\section*{Conventions}

I consider $N_\uparrow+N_\downarrow$ electrons with clamped nuclei and the real, spin-free Hamiltonian
\begin{equation}
H=-\frac{\hbar^2}{2m_e}\nabla^2+V(R),
\end{equation}
where $R$ collects all electron coordinates. The configuration space is bounded and connected, with hard walls or periodic boundaries. The potential is local, symmetric under all electron exchanges, and either bounded or a sum of Coulomb terms in three dimensions. A finite point group $G$, acting on all electrons at once, leaves $H$ and the boundary conditions invariant. I write $P$ for the group of permutations among electrons of equal spin. An operation $g$ acts on functions as $(U_gf)(R)=f(g^{-1}R)$.

I call a function admissible if it is antisymmetric under $P$. Admissible functions describe the states with spin projection $M_S=(N_\uparrow-N_\downarrow)/2$ and include every total spin $S\ge|M_S|$. For an irreducible representation $\Gamma$ of $G$, $E_0(\Gamma)$ is the lowest eigenvalue of $H$ among admissible functions of that symmetry, whatever their total spin.

To allow for kinks, I compute the energies of real functions from
\begin{equation}
Q(f,f')=\int\Big(\frac{\hbar^2}{2m_e}\nabla f\cdot\nabla f'+Vff'\Big)\,dR,
\qquad
\mathcal E[f]=\frac{Q(f,f)}{\langle f|f\rangle}.
\end{equation}
By the Rayleigh--Ritz principle, a nonzero admissible $f$ of symmetry $\Gamma$ has $\mathcal E[f]\ge E_0(\Gamma)$, and equality makes $f$ an eigenfunction.

The trial function $\Psi_T$ is real, continuous and admissible, obeys the boundary conditions and has finite $Q$. Its pockets $\Omega_\alpha$ are the connected components of the set where $\Psi_T\ne0$, and I take their number to be finite. Let $H_\alpha$ be $H$ on $\Omega_\alpha$ with zero boundary values. I use the theorem that the lowest eigenvalue $\varepsilon_\alpha$ of such a Dirichlet problem on a connected region is nondegenerate and has a positive eigenfunction $u_\alpha$. I normalise $u_\alpha$ and continue it by zero outside its pocket, so that $\mathcal E[u_\alpha]=\varepsilon_\alpha$.

\section*{Problem 1. The fixed-node energy}

Fixed-node projection propagates $\Psi_T$ in imaginary time in each pocket separately. With
\begin{equation}
Z(\tau)=\sum_\alpha\langle\Psi_T|e^{-\tau H_\alpha}|\Psi_T\rangle_{\Omega_\alpha},
\end{equation}
the mixed estimator of the energy is $-d\ln Z/d\tau$, and I define $E_{\rm FN}$ as its limit for $\tau\to\infty$. Express $E_{\rm FN}$ through the $\varepsilon_\alpha$ and compare it with the variational energy $E_V=\mathcal E[\Psi_T]$.

\paragraph{Solution.}
I expand $\Psi_T$ in the eigenfunctions of each $H_\alpha$. The slowest term of pocket $\alpha$ is $\langle u_\alpha|\Psi_T\rangle^2e^{-\tau\varepsilon_\alpha}$. Its coefficient is nonzero because both functions keep one sign in the pocket. The smallest exponent dominates $Z$ at long times, so
\begin{equation}
E_{\rm FN}=\min_\alpha\varepsilon_\alpha .
\label{eq:fn}
\end{equation}
The restriction of $\Psi_T$ to $\Omega_\alpha$ vanishes on the boundary, so its energy is at least $\varepsilon_\alpha$. Since $E_V$ is the mean of these energies, weighted by the squared norms of the restrictions, $E_{\rm FN}\le E_V$. A positive factor multiplying $\Psi_T$ changes no pocket and therefore leaves $E_{\rm FN}$ unchanged.

\section*{Problem 2. One-dimensional representations}

Let $\Psi_T$ span a one-dimensional representation $\Gamma$ of $G$. Show that $E_{\rm FN}\ge E_0(\Gamma)$.

\paragraph{Solution.}
I join the spatial operations and the permutations in the group $\mathcal G=G\times P$. For each of its elements
\begin{equation}
U_g\Psi_T=\eta(g)\Psi_T ,
\label{eq:eta}
\end{equation}
where $\eta$ is the character of $\Gamma$ times the sign of the permutation. Because $\Psi_T$ is real and $U_g$ preserves the norm, $\eta(g)=\pm1$.

By \eqref{eq:eta}, $|\Psi_T|$ is invariant, so $g$ maps pockets onto pockets. Since $H$ is invariant too, $U_gu_\alpha$ is the positive ground state of the pocket $g\Omega_\alpha$, with the same energy $\varepsilon_\alpha$.

Let $K$ be the subgroup that maps $\Omega_\alpha$ onto itself. For $g\in K$, the points $R$ and $g^{-1}R$ lie in the same pocket, where $\Psi_T$ has one sign, so $\eta(g)=1$. Nondegeneracy and positivity give $U_gu_\alpha=u_\alpha$. Now I form
\begin{equation}
\Phi=\sum_{g\in\mathcal G}\eta(g)\,U_gu_\alpha .
\label{eq:phi}
\end{equation}
Relabelling the sum shows that $U_g\Phi=\eta(g)\Phi$, so $\Phi$ is admissible and has symmetry $\Gamma$. On $\Omega_\alpha$ the contributing terms are those of $K$, and they add up to $|K|u_\alpha$. Hence $\Phi$ is not zero.

The pocket has $n=|\mathcal G|/|K|$ distinct images, and on each of them $\Phi$ is $\pm|K|$ times a copy of $u_\alpha$. The images are disjoint, so all cross terms vanish, both in the norm and in $Q$:
\begin{equation}
\langle\Phi|\Phi\rangle=n|K|^2,\qquad Q(\Phi,\Phi)=n|K|^2\varepsilon_\alpha .
\end{equation}
Thus $\varepsilon_\alpha=\mathcal E[\Phi]\ge E_0(\Gamma)$ for every pocket, and \eqref{eq:fn} gives
\begin{equation}
E_{\rm FN}\ge E_0(\Gamma)\qquad(\dim\Gamma=1).
\label{eq:bound}
\end{equation}

\section*{Problem 3. Generalised tiling}

Let $\Psi_T$ be a real eigenfunction of symmetry $\Gamma$ with eigenvalue $E_0(\Gamma)$, where $\dim\Gamma=1$. Show that \eqref{eq:bound} becomes an equality and that all pockets are images of a single one under $\mathcal G$.

\paragraph{Solution.}
In each pocket $\Psi_T$ solves the Dirichlet problem and keeps one sign. It cannot be orthogonal to $u_\alpha$, so it has the same eigenvalue. Hence $\varepsilon_\alpha=E_0(\Gamma)$ for all $\alpha$, and the bound is attained.

The function \eqref{eq:phi}, built from any one pocket, now has $\mathcal E[\Phi]=E_0(\Gamma)$ and is therefore an eigenfunction of $H$. If some pocket were not an image of the chosen one, $\Phi$ would vanish on that open set. The unique continuation theorem, valid for the potentials I admit on a connected configuration space, would then force $\Phi=0$ everywhere, contrary to Problem 2. The images of one pocket therefore exhaust all pockets.

This tiling is a property of the lowest eigenfunction of symmetry $\Gamma$. Problem 2 used the images of a single pocket and did not require them to fill the space, so \eqref{eq:bound} also holds for trial functions with inequivalent pockets.

\section*{Problem 4. Degenerate representations}

Let $\Psi_T$ be one real member of a multiplet that spans an irreducible representation $\Gamma$ with $\dim\Gamma>1$. Find the step of Problem 2 that is lost, and derive the bound that remains.

\paragraph{Solution.}
I define the subgroup
\begin{equation}
G_T=\{g\in G:\ U_g\Psi_T=\gamma(g)\Psi_T,\ \gamma(g)=\pm1\},
\end{equation}
on which $\gamma$ is a one-dimensional representation. It is a proper subgroup, because otherwise $\Psi_T$ would span an invariant line inside an irreducible multiplet. For $g$ outside $G_T$, the function $U_g\Psi_T$ is linearly independent of $\Psi_T$, and nothing forces $g$ to map pockets onto pockets. The copies of $u_\alpha$ in a projection onto $\Gamma$ may then overlap, and the cross terms need not vanish.

Problem 2 does apply with $G_T$ in place of $G$. It shows that $E_{\rm FN}$ is at least the lowest eigenvalue that has an admissible eigenfunction transforming as $\gamma$. Each eigenspace of $H$ splits into irreducible representations $\Gamma'$ of $G$, with characters $\chi_{\Gamma'}$. By character orthogonality, $\Gamma'$ contains $\gamma$ with the multiplicity
\begin{equation}
n(\Gamma',\gamma)=\frac1{|G_T|}\sum_{g\in G_T}\chi_{\Gamma'}(g)\,\gamma(g).
\label{eq:mult}
\end{equation}
These multiplicities are the compatibility relations. An eigenspace contains a function of type $\gamma$ if and only if one of its $\Gamma'$ has $n(\Gamma',\gamma)>0$. Therefore
\begin{equation}
E_{\rm FN}\ \ge\ \min_{\Gamma':\,n(\Gamma',\gamma)>0}E_0(\Gamma').
\label{eq:weak}
\end{equation}
The representation $\Gamma$ is itself on this list, since its multiplet contains $\Psi_T$. The right side is thus at most $E_0(\Gamma)$, and it equals $E_0(\Gamma)$ when no other representation on the list has a lower level.

\section*{Problem 5. The doublets of $C_{3v}$}

Evaluate \eqref{eq:weak} for every real member of an $E$ doublet of $C_{3v}$.

\paragraph{Solution.}
A mirror $\sigma$ and the identity form a subgroup $C_s$, with the even representation $A'$ and the odd one $A''$. For these, \eqref{eq:mult} reads $n=[\chi(1)\pm\chi(\sigma)]/2$, which gives the last column of the character table.
\begin{center}
\begin{tabular}{lcccl}
 & $1$ & $2C_3$ & $3\sigma$ & restricted to $C_s$\\
\hline
$A_1$ & $1$ & $1$ & $1$ & $A'$\\
$A_2$ & $1$ & $1$ & $-1$ & $A''$\\
$E$ & $2$ & $-1$ & $0$ & $A'+A''$
\end{tabular}
\end{center}
I choose real partners $\Psi_x,\Psi_y$ that transform like the coordinates $x,y$, with $\sigma$ reversing $y$. Up to normalisation, a real member of the doublet is
\begin{equation}
\Psi_\theta=\cos\theta\,\Psi_x+\sin\theta\,\Psi_y .
\end{equation}
The rotations send $\theta$ to $\theta\pm2\pi/3$, whereas a change of sign means $\theta\to\theta+\pi$. Neither rotation belongs to $G_T$. The three mirrors send $\theta$ to $2\pi k/3-\theta$ with integer $k$. So $\Psi_\theta$ is even under one mirror if $\theta$ is a multiple of $\pi/3$, and odd under one mirror if $\theta-\pi/6$ is such a multiple. For all other angles $G_T$ is trivial. The three bounds are
\begin{align}
A':&\quad E_{\rm FN}\ge\min\{E_0(A_1),E_0(E)\},\label{eq:even}\\
A'':&\quad E_{\rm FN}\ge\min\{E_0(A_2),E_0(E)\},\label{eq:odd}\\
\text{no mirror}:&\quad E_{\rm FN}\ge\min\{E_0(A_1),E_0(A_2),E_0(E)\}.\label{eq:none}
\end{align}

\section*{Problem 6. A counterexample}

One electron moves on a ring of radius $r$, with $H=-B\,d^2/d\varphi^2$ and $B=\hbar^2/(2m_er^2)$. The group $C_{3v}$ acts through rotations by $\delta=2\pi/3$ and the mirror $\varphi\to-\varphi$. Show that
\begin{equation}
e_x=\cos\varphi+\lambda\cos2\varphi,\qquad
e_y=\sin\varphi-\lambda\sin2\varphi,\qquad 0<\lambda<\tfrac14,
\label{eq:orb}
\end{equation}
form an $E$ doublet, and compare its fixed-node energies with $E_0(E)$.

\paragraph{Solution.}
The eigenfunctions $e^{im\varphi}$ have energies $m^2B$. If $m$ is a multiple of 3, $\cos m\varphi$ belongs to $A_1$ and, for $m\neq0$, $\sin m\varphi$ belongs to $A_2$. All other pairs $\pm m$ belong to $E$. Hence
\begin{equation}
E_0(A_1)=0,\qquad E_0(E)=B,\qquad E_0(A_2)=9B .
\end{equation}
In $e_x+ie_y=e^{i\varphi}+\lambda e^{-2i\varphi}$ both terms acquire the same phase under rotation by $\delta$, and the mirror conjugates the function. So $e_x,e_y$ transform like $x,y$. Both have the variational energy
\begin{equation}
\mathcal E[e_x]=\mathcal E[e_y]=B\,\frac{1+4\lambda^2}{1+\lambda^2}>B .
\label{eq:var}
\end{equation}
A pocket is an arc. An arc of length $L$ has the lowest Dirichlet energy $B(\pi/L)^2$, so by \eqref{eq:fn} the longest arc fixes $E_{\rm FN}$.

The odd partner $e_y=\sin\varphi\,(1-2\lambda\cos\varphi)$ vanishes at $0$ and $\pi$ and nowhere else. Both arcs have length $\pi$, so $E_{\rm FN}=B$, and \eqref{eq:odd} is an equality.

The even partner vanishes where $c=\cos\varphi$ solves $2\lambda c^2+c-\lambda=0$. One root lies below $-1$, and the other is
\begin{equation}
c=\frac{2\lambda}{1+\sqrt{1+8\lambda^2}},\qquad 0<c<\lambda .
\end{equation}
The longer arc is centred on $\varphi=\pi$. Its length and energy are
\begin{equation}
L=\pi+2\arcsin c,\qquad
\varepsilon_x=B\Big(\frac{\pi}{L}\Big)^2=B\Big[1-\frac{4\lambda}{\pi}+O(\lambda^2)\Big].
\label{eq:epsx}
\end{equation}
Since $L>\pi$, this trial function of pure $E$ symmetry has $E_{\rm FN}=\varepsilon_x<E_0(E)$. The inequality \eqref{eq:bound} thus cannot be extended to degenerate representations, while \eqref{eq:even}, which here reads $E_{\rm FN}\ge0$, is satisfied. The deficit is of first order in $\lambda$, although the excess in \eqref{eq:var} is of second order. For an assumed mixing $\lambda=0.1$, I find $\varepsilon_x/B=0.886$ and $\mathcal E[e_x]/B=1.030$.

The general member of the doublet is
\begin{equation}
e_\theta=\cos(\varphi-\theta)+\lambda\cos(2\varphi+\theta).
\end{equation}
Its zeros lie in the two intervals where $|\cos(\varphi-\theta)|\le\lambda$. There the slope of the first term has modulus at least $\sqrt{1-\lambda^2}$, which exceeds the largest slope $2\lambda$ of the second. Each interval therefore holds one zero, and the longer arc exceeds $\pi$ unless the two zeros are antipodal. A shift by $\pi$ reverses the first term and preserves the second, so antipodal zeros require both terms to vanish together. This happens if and only if $\cos3\theta=0$, which selects the $A''$ members. Every other member has $E_{\rm FN}<B$.

\section*{Problem 7. The cross terms}

Split the ground state $u$ of the long pocket of $e_x$ into its symmetry components, and show how $\varepsilon_x<B$ agrees with the Rayleigh--Ritz principle for $E$.

\paragraph{Solution.}
With $\xi=\varphi-\pi$ and $\kappa=\pi/L$, I have $u=\sqrt{2/L}\cos\kappa\xi$ for $|\xi|<L/2$. Let $U$ be the rotation by $\delta$. Since $0<c<1/2$, the length obeys $\delta<L<2\delta$, so $u$ and $Uu$ overlap on the single interval $\delta-L/2<\xi<L/2$. The product formulas for cosines and sines give
\begin{align}
q&=\langle u|Uu\rangle=\Big(1-\frac{\delta}{L}\Big)\cos\kappa\delta+\frac{\sin\kappa\delta}{\pi},\\
t&=Q(u,Uu)=\varepsilon_x\Big(q-\frac{2\sin\kappa\delta}{\pi}\Big).
\end{align}
The function $u$ is even under the mirror and so has no $A_2$ component. Its other components are $u_{A_1}=(u+Uu+U^2u)/3$ and $u_E=u-u_{A_1}$, with squared norms $(1+2q)/3$ and $2(1-q)/3$. Their values of $Q$ are $(\varepsilon_x+2t)/3$ and $2(\varepsilon_x-t)/3$. Dividing, I obtain
\begin{align}
\mathcal E[u_{A_1}]&=\varepsilon_x\Big[1-\frac{4\sin\kappa\delta}{\pi(1+2q)}\Big],\\
\mathcal E[u_E]&=\varepsilon_x\Big[1+\frac{2\sin\kappa\delta}{\pi(1-q)}\Big].
\end{align}
As $0<\kappa\delta<\pi$, projection onto $E$ raises the energy, whereas the projection \eqref{eq:phi} preserved it. The Rayleigh--Ritz principle bounds $\mathcal E[u_E]$ from below by $B$, but $\varepsilon_x$ is the weighted mean of the two energies.

At $\lambda=0.1$ the $E$ component has weight 0.568 and energy $1.495\,B$, which lies above $B$. The $A_1$ component has weight 0.432 and energy $0.084\,B$, and it pulls the mean down to $0.886\,B$.

\section*{Problem 8. Trial functions for the NV centre}

I model the NV centre in diamond by a Hamiltonian of the kind defined above, with $G=C_{3v}$ and $M_S=1$. I assume trial determinants with a closed-shell core and four further electrons in real orbitals: $a$, of symmetry $A_1$, and a doublet $e_x,e_y$. I also assume that the lowest $E$ level is a triplet and that
\begin{equation}
E_0(A_2)<E_0(E)<E_0(A_1),
\label{eq:order}
\end{equation}
where each minimum runs over all $S\ge1$. Construct the ${}^3E$ trial functions and find their bounds.

\paragraph{Solution.}
Three of the four electrons have spin up and fill $a,e_x,e_y$. Let $D$ be their determinant. Under a group operation it is multiplied by the determinant of the matrix that transforms these orbitals, which is $+1$ for rotations and $-1$ for mirrors. So $D$ belongs to $A_2$. The core contributes the same sign to the spin-up and spin-down determinants. It does not affect the symmetry of their product, and I omit it from the notation.

Placing the spin-down electron in $a$ or in the doublet gives
\begin{equation}
\Psi_0=D\,a,\qquad \Psi_x=D\,e_y,\qquad \Psi_y=-D\,e_x .
\label{eq:nv}
\end{equation}
In each case every occupied spin-down orbital is also occupied with spin up. The spin-raising operator therefore annihilates these functions, and $S=M_S=1$.

The function $\Psi_0$, of configuration $a^2e^2$, is ${}^3A_2$, so \eqref{eq:bound} gives $E_{\rm FN}[\Psi_0]\ge E_0(A_2)$. The other two, of configuration $ae^3$, form the ${}^3E$ doublet. The pair $(e_y,-e_x)$ rotates like $(e_x,e_y)$, and the factor $D$ reverses the mirror parities. Hence $\Psi_x$, with the spin-down electron in the odd orbital, is $A'$, and $\Psi_y$ is $A''$. Inserting \eqref{eq:order} into \eqref{eq:even} and \eqref{eq:odd}, I get
\begin{equation}
E_{\rm FN}[\Psi_x]\ge E_0(E),\qquad E_{\rm FN}[\Psi_y]\ge E_0(A_2).
\label{eq:nvbounds}
\end{equation}
For a combination without mirror parity, \eqref{eq:none} gives the lower limit $E_0(A_2)$ as well. The first inequality in \eqref{eq:nvbounds} rests on the premise that no $A_1$ level with $S\ge1$ lies below the ${}^3E$ level.

\section*{Problem 9. The ${}^3E$ energy of a solvable NV model}

Put the four electrons, without core or interaction, on the ring of Problem 6, with $a=1$ and the orbitals \eqref{eq:orb}. Verify \eqref{eq:order} and compute the fixed-node energies of \eqref{eq:nv}. Then show that the conclusion persists under a weak threefold potential and a weak interaction.

\paragraph{Solution.}
The lowest spin-up set is $m\in\{0,1,-1\}$, with energy $2B$. Adding the spin-down electron at $m=0$ gives ${}^3A_2$ at $2B$, adding it at $m=\pm1$ gives ${}^3E$ at $3B$, and $m=\pm2$ leads to $6B$. The next spin-up sets are $\{0,\pm1,\pm2\}$, at $5B$. Two of them have total $m=\pm3$; they are invariant under the rotations and exchanged by the mirror, so they combine into $A_1$ and $A_2$. With the spin-down electron at $m=0$ they supply the lowest $A_1$ level. Thus
\begin{equation}
E_0(A_2)=2B,\qquad E_0(E)=3B,\qquad E_0(A_1)=5B,
\end{equation}
in agreement with \eqref{eq:order}. States with $S=2$ need four different orbitals and begin at $6B$.

To find the nodes of $D$, I write $[f_1,f_2,f_3]$ for the determinant of three functions at $\varphi_1,\varphi_2,\varphi_3$, and set $w=e^{i\varphi}$, $p=w_1w_2w_3$ and $\Delta=[1,w,w^2]$. Taking $e_x\pm ie_y$ as columns and expanding gives
\begin{align}
-2iD&=[1,w,w^{-1}]+\lambda[1,w,w^2]+\lambda[1,w^{-2},w^{-1}]+\lambda^2[1,w^{-2},w^2]\nonumber\\
&=\frac{\Delta}{p}\Big(1+\lambda p+\frac{\lambda}{p}-\frac{\lambda^2}{p}\prod_{i<j}(w_i+w_j)\Big).
\end{align}
Here I pulled powers of $w_j$ out of the rows and used the Vandermonde relation $[1,w^2,w^4]=\Delta\prod_{i<j}(w_i+w_j)$. With $D_0=[1,\cos\varphi,\sin\varphi]$ the result is
\begin{equation}
D=D_0\Big[1+2\lambda\cos(\varphi_1+\varphi_2+\varphi_3)-8\lambda^2\prod_{i<j}\cos\frac{\varphi_i-\varphi_j}{2}\Big].
\end{equation}
The bracket is at least $1-2\lambda-8\lambda^2=(1-4\lambda)(1+2\lambda)$, which is positive for $\lambda<1/4$. So $D$ has the pockets of the eigenfunction $D_0$, and each has the energy $2B$ by the first argument of Problem 3.

A pocket of a function in \eqref{eq:nv} is the product of a pocket of $D$ and a pocket of the spin-down orbital, and the two energies add. The orbital $a$ has no node and contributes zero. Problem 6 then gives
\begin{equation}
E_{\rm FN}[\Psi_0]=2B,\qquad E_{\rm FN}[\Psi_x]=3B,\qquad E_{\rm FN}[\Psi_y]=2B+\varepsilon_x<3B .
\end{equation}
Since $\Psi_\theta=D\,e_{\theta+\pi/2}$, every member of the doublet other than the $A'$ members lies below $3B$. The orbitals are orthogonal and three electrons occupy $e$ orbitals, so by \eqref{eq:var} all members share the variational energy $E_V=3B(1+4\lambda^2)/(1+\lambda^2)$.

An assumed radius $r=0.15$ nm gives $B=1.693$ eV, which is the model's excitation energy from ${}^3A_2$ to ${}^3E$. For three assumed mixings, the model's energies in eV, measured from the ground level $2B$, are as follows.
\begin{center}
\begin{tabular}{cccc}
$\lambda$ & $E_V-2B$ & $E_{\rm FN}[\Psi_x]-2B$ & $E_{\rm FN}[\Psi_y]-2B$\\
\hline
0.05 & 1.731 & 1.693 & 1.591\\
0.1 & 1.844 & 1.693 & 1.500\\
0.2 & 2.279 & 1.693 & 1.352
\end{tabular}
\end{center}
Down the table the variational energy rises while the fixed-node energy of $\Psi_y$ falls further below the eigenvalue. Minimising that fixed-node energy over these trial functions would select the one with the largest error.

Compared with the exact ${}^3E$ level, the variational energy is too high and the fixed-node energy of $\Psi_y$ is too low throughout $0<\lambda<1/4$, while the fixed-node energy of $\Psi_x$ coincides with it. The figure shows the three energies against $\lambda$, measured from the ground level $2B$, for $r=0.15$ nm. At small mixing $E_V$ leaves the level quadratically, whereas $E_{\rm FN}[\Psi_y]$ drops below it linearly.

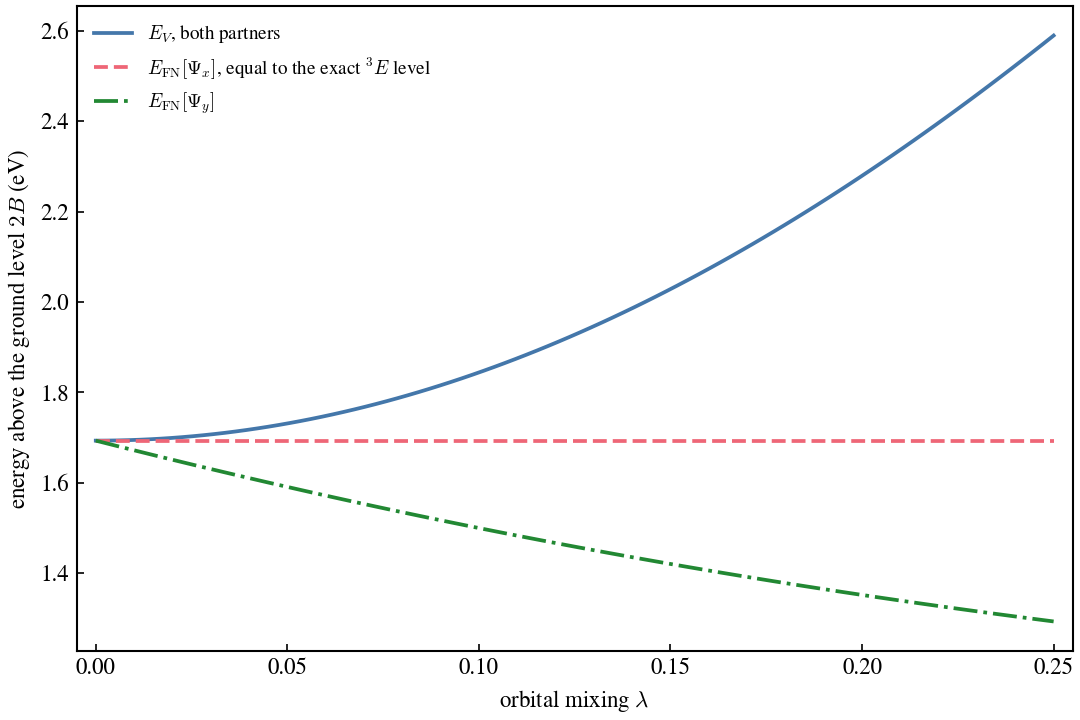

Finally I add a local potential $W$, invariant under $C_{3v}$ and all electron exchanges, with $|W|\le W_0$. It may contain a term proportional to $\sum_i\cos3\varphi_i$, which lowers the symmetry of the ring to $C_{3v}$, and a bounded pair repulsion. I keep the trial functions, so the pockets are unchanged. Every $\mathcal E[f]$ moves by at most $W_0$, and so does every minimum of $\mathcal E$, including each $E_0(\Gamma)$ and each $\varepsilon_\alpha$. If
\begin{equation}
2W_0<B-\varepsilon_x ,
\end{equation}
then $E_{\rm FN}[\Psi_y]$ stays below $E_0(E)$. The level spacings that secure \eqref{eq:order} and the triplet character of the lowest $E$ level are at least $B$, so they stay positive too. At $\lambda=0.1$ the unperturbed deficit is $B-\varepsilon_x=0.193$ eV, and the condition is $W_0<96.7$ meV.

Under this condition the two partners of the same ${}^3E$ trial doublet of the NV model satisfy
\begin{equation}
E_0({}^3A_2)\le E_{\rm FN}[\Psi_y]<E_0({}^3E)\le E_{\rm FN}[\Psi_x].
\end{equation}
The mirror-even partner, whose competing representation $A_1$ lies higher, gives an upper bound on the ${}^3E$ energy. The mirror-odd partner shares its $C_s$ symmetry with the ${}^3A_2$ ground state and gives an energy below the ${}^3E$ level.